# Perfect screening and the critical thickness of a polar gate stack

## Statement

A polar film of thickness $t_F$ lies between a metal gate and a linear interlayer of thickness $t_D$ and relative permittivity $\varepsilon_D$. The film has Landau coefficient $a<0$ and background permittivity $\varepsilon_b$, with $1/(\varepsilon_0|a|)>\varepsilon_b$. If both electrodes screen perfectly, the uniform state $P=0$ has positive energy curvature exactly when

$$t_F<t_0=\frac{t_D}{\varepsilon_D}\left(\frac{1}{\varepsilon_0|a|}-\varepsilon_b\right).$$

Beyond $t_0$ the film polarises spontaneously.

The assumption examined here is perfect screening on the interlayer side. If that electrode is n-type silicon at flat band, with relative permittivity $\varepsilon_S$ and Debye length $L$, the critical thickness becomes

$$t_S=\left(\frac{t_D}{\varepsilon_D}+\frac{L}{\varepsilon_S}\right)\left(\frac{1}{\varepsilon_0|a|}-\varepsilon_b\right),\qquad L=\sqrt{\frac{\varepsilon_S\varepsilon_0k_BT}{q^2N}},$$

where $N$ is the donor density and $q>0$ the elementary charge. The relative correction is

$$\frac{t_S-t_0}{t_0}=\frac{\varepsilon_D L}{\varepsilon_S t_D}.$$

It contains neither $a$ nor $\varepsilon_b$. For a model of Si-doped HfO$_2$ on a scavenged SiO$_2$ interlayer of 0.4 nm, with an assumed donor density of 10¹⁸ cm⁻³, it equals 3.41. The critical thickness rises from 8.51 nm to 37.5 nm.

This gain concerns local stability. Just below $t_S$ the state $P=0$ is a local minimum of the energy but not its lowest state, as proved below.

## Premises and conventions

- All fields and the polarisation point along the stack normal and are laterally uniform. $P$ is also uniform through the film. Stability means stability against changes of this kind.
- The positive direction runs from gate to silicon. $Q$ is the charge per area on the gate, equal to the displacement $D$ in both insulating layers.
- $P$ is the polarisation described by the Landau energy, and the remaining response of the film is linear: $D=\varepsilon_0\varepsilon_bE_F+P$.
- The Landau energy density is $aP^2/2+bP^4/4$ with $b>0$, so that $E_F=aP+bP^3$ in equilibrium.
- The gate voltage $V$ is measured from the flat-band voltage and held at $V=0$. There is no trapped charge that varies with $P$.
- The silicon is thick and uniformly doped, with all donors ionised. Electrons obey Boltzmann statistics, and holes are left out of the model.

## Where the assumption enters

The voltage across the stack is the sum of three drops:

$$V=t_FE_F+\frac{t_DQ}{\varepsilon_0\varepsilon_D}+\psi(Q),$$

where $\psi$ is the potential of the silicon surface relative to its bulk. Perfect screening sets $\psi=0$ for every $Q$. The screening charge then lies exactly at the interlayer boundary, and the interlayer alone opposes full compensation of the polarisation.

In silicon the screening charge occupies a finite depth. Its potential drop acts in series with the interlayer and must be kept in the energy.

## Proof

### Response of the silicon

Write $u=q\psi/(k_BT)$, now as a function of the depth $z$ in the silicon. Electrons have density $Ne^u$ and donors have density $N$, so Poisson's equation gives

$$\frac{d^2u}{dz^2}=\frac{e^u-1}{L^2}.$$

Multiply by $du/dz$ and integrate from the neutral bulk, where $u$ and $du/dz$ vanish:

$$\left(\frac{du}{dz}\right)^2=\frac{2}{L^2}\left(e^u-1-u\right).$$

At the surface the field is $Q/(\varepsilon_0\varepsilon_S)$. With the charge scale

$$Q_S=\frac{\varepsilon_0\varepsilon_Sk_BT}{qL},\qquad s=\frac{Q}{Q_S},$$

the surface value of $u$ obeys $s^2=2(e^u-1-u)$, with $u$ and $s$ of equal sign. Expansion for small $u$ gives $s=u+u^2/6+\dots$, and inversion gives

$$u=s-\frac{s^2}{6}+O(s^3).$$

The first term is the linear drop

$$\psi=\frac{L}{\varepsilon_0\varepsilon_S}\,Q .$$

Silicon at flat band therefore responds to a small charge as a dielectric layer of thickness $L$ and permittivity $\varepsilon_S$.

### Energy of the stack

At $V=0$ the free energy per area is

$$G(P,Q)=t_F\left[\frac{aP^2}{2}+\frac{bP^4}{4}+\frac{(Q-P)^2}{2\varepsilon_0\varepsilon_b}\right]+\frac{t_DQ^2}{2\varepsilon_0\varepsilon_D}+w(Q),$$

with $w(Q)=\int_0^Q\psi(Q')\,dQ'$, the reversible work of charging the silicon. Setting $\partial G/\partial P=0$ returns $E_F=aP+bP^3$, and $\partial G/\partial Q=0$ returns the voltage sum at $V=0$. Thus $P=Q=0$ is stationary.

To second order $w=LQ^2/(2\varepsilon_0\varepsilon_S)$. This adds to the interlayer term, and the two combine through

$$\theta=\frac{t_D}{\varepsilon_D}+\frac{L}{\varepsilon_S}.$$

### Curvature and threshold

For fixed small $P$, minimising the quadratic part of $G$ over $Q$ gives

$$Q=rP,\qquad r=\frac{t_F/\varepsilon_b}{t_F/\varepsilon_b+\theta}.$$

Insertion leaves $G/t_F=\kappa P^2/2$ plus higher orders, with

$$\kappa=a+\frac{1}{\varepsilon_0\left(\varepsilon_b+t_F/\theta\right)}.$$

The second derivative of $G$ with respect to $Q$ is positive. The sign of $\kappa$ therefore decides whether the full quadratic form in $P$ and $Q$ is positive. Since $a=-|a|$, the condition $\kappa>0$ reads

$$\varepsilon_b+\frac{t_F}{\theta}<\frac{1}{\varepsilon_0|a|},$$

which is $t_F<t_S$. Setting $L=0$ recovers $t_0$.

For $t_F>t_S$ the curvature is negative, and $P=0$ is not a minimum. The energy still grows without bound at large $|P|$ or $|Q|$: the quartic and quadratic terms ensure this, and $w\ge0$ because $\psi$ has the sign of $Q$. A minimum therefore exists, and it has $P\ne0$. This is the spontaneous polarisation. $\square$

## Size in the setting

The inputs are:

| Quantity | Value | Status |
|---|---|---|
| Interlayer thickness $t_D$ | 0.4 nm | given |
| Temperature $T$ | 300 K | given |
| Silicon permittivity $\varepsilon_S$ | 11.7 | compiled value at 300 K, Ioffe Institute |
| Interlayer permittivity $\varepsilon_D$ | 3.9 | assumed |
| Film background $\varepsilon_b$ | 30 | assumed |
| Landau magnitude $\lvert a\rvert$ | 10⁹ V m/C | assumed |
| Donor density $N$ | 10¹⁸ cm⁻³ | assumed |

The Debye length is 4.09 nm. The two contributions to $\theta$ are

- interlayer: $t_D/\varepsilon_D$ = 0.103 nm;
- silicon: $L/\varepsilon_S$ = 0.349 nm.

The silicon contribution is the larger one. It does the work of an additional interlayer of thickness $\varepsilon_DL/\varepsilon_S$ = 1.36 nm. In this model perfect screening is therefore not a small simplification: it removes the larger part of the series term that stabilises $P=0$.

A model film of 10 nm shows the change of verdict. The dimensionless curvature $\varepsilon_0\kappa$ is −0.00101 with perfect screening and 0.0103 with the silicon response. The first value predicts spontaneous polarisation, the second a locally stable unpolarised state.

Because $L\propto N^{-1/2}$, the correction falls with doping. For three assumed donor densities, with the other inputs unchanged:

| $N$ (cm⁻³) | $(t_S-t_0)/t_0$ | $t_S$ (nm) |
|---|---|---|
| 2.00 × 10¹⁷ | 7.62 | 73.3 |
| 5.00 × 10¹⁷ | 4.82 | 49.5 |
| 1.00 × 10¹⁸ | 3.41 | 37.5 |

The thicknesses are results of the model, since they rest on assumed Landau and background parameters. The relative correction rests on fewer assumptions: the interlayer permittivity, the donor density and the stated silicon model.

Compared with the perfect-screening value $t_0$, the critical thickness $t_S$ with the silicon response is larger at every donor density plotted, for an interlayer of 0.4 nm at 300 K and the other tabulated inputs unchanged. The two curves approach each other as $N$ rises, but at the highest density shown $t_S$ is still 17.7 nm, against 8.51 nm for $t_0$. For film thicknesses between the curves, perfect screening predicts spontaneous polarisation, whereas the silicon response leaves $P=0$ locally stable.

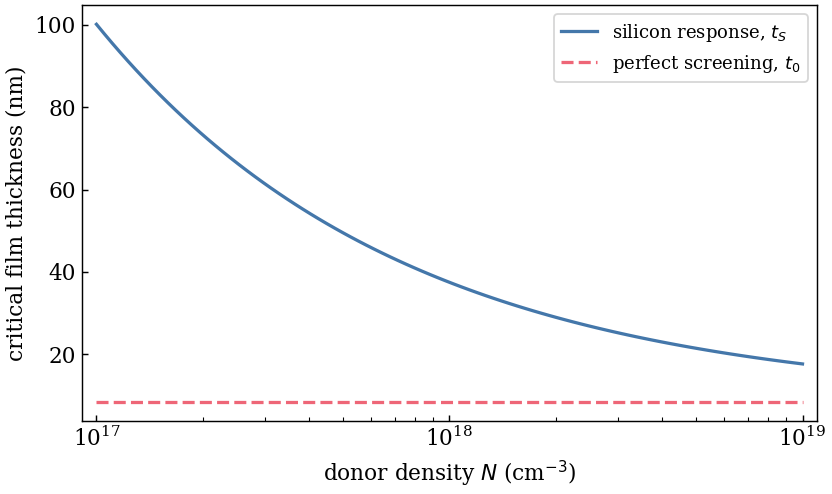

## How far the local result reaches

### Charge range

Differentiating the expansion of $u$ gives

$$\frac{d\psi}{dQ}=\frac{L}{\varepsilon_0\varepsilon_S}\left[1-\frac{Q}{3Q_S}+O\!\left(\frac{Q^2}{Q_S^2}\right)\right].$$

Positive $Q$ accumulates electrons and reduces the stabilising silicon term. The charge scale $Q_S$ is 6.55 × 10⁻⁴ C/m². To first order, the silicon term has fallen by 10 percent at $Q$ = 1.97 × 10⁻⁴ C/m². In the 10 nm film the linear relation $Q=rP$ converts this charge to $P$ = 4.63 × 10⁻⁴ C/m².

### Local minimum and lowest state

Integrating the second term of $\psi$ gives the cubic part of $w$:

$$w_3=-\frac{k_BT}{q}\,\frac{Q^3}{18\,Q_S^2}.$$

The cubic term also shifts the minimising charge by an amount of order $P^2$. The quadratic energy is stationary at $Q=rP$, so this shift changes the energy at order $P^4$ and leaves the cubic coefficient unaffected. Hence

$$\frac{G}{t_F}=\frac{\kappa P^2}{2}-cP^3+O(P^4),\qquad c=\frac{k_BT}{q}\,\frac{r^3}{18\,Q_S^2t_F}>0.$$

Two consequences follow.

1. At $t_F=t_S$ the curvature vanishes and the cubic term lowers the energy for small positive $P$. The unpolarised state is then unstable. With perfect screening at $t_F=t_0$, the cubic term is absent and the positive quartic term keeps $P=0$ a minimum.
2. Just below $t_S$, take $P=\kappa/c$. The first two terms sum to $-\kappa^3/(2c^2)$, while the remainder is of order $\kappa^4$. For sufficiently small positive $\kappa$ the energy is negative, below its value at $P=0$. The unpolarised state is therefore metastable there.

The corrected thickness $t_S$ thus marks the loss of local stability at flat band. A guarantee that $P=0$ is the lowest state requires a comparison of the full energy $G(P,Q)$ over all $P$ and $Q$.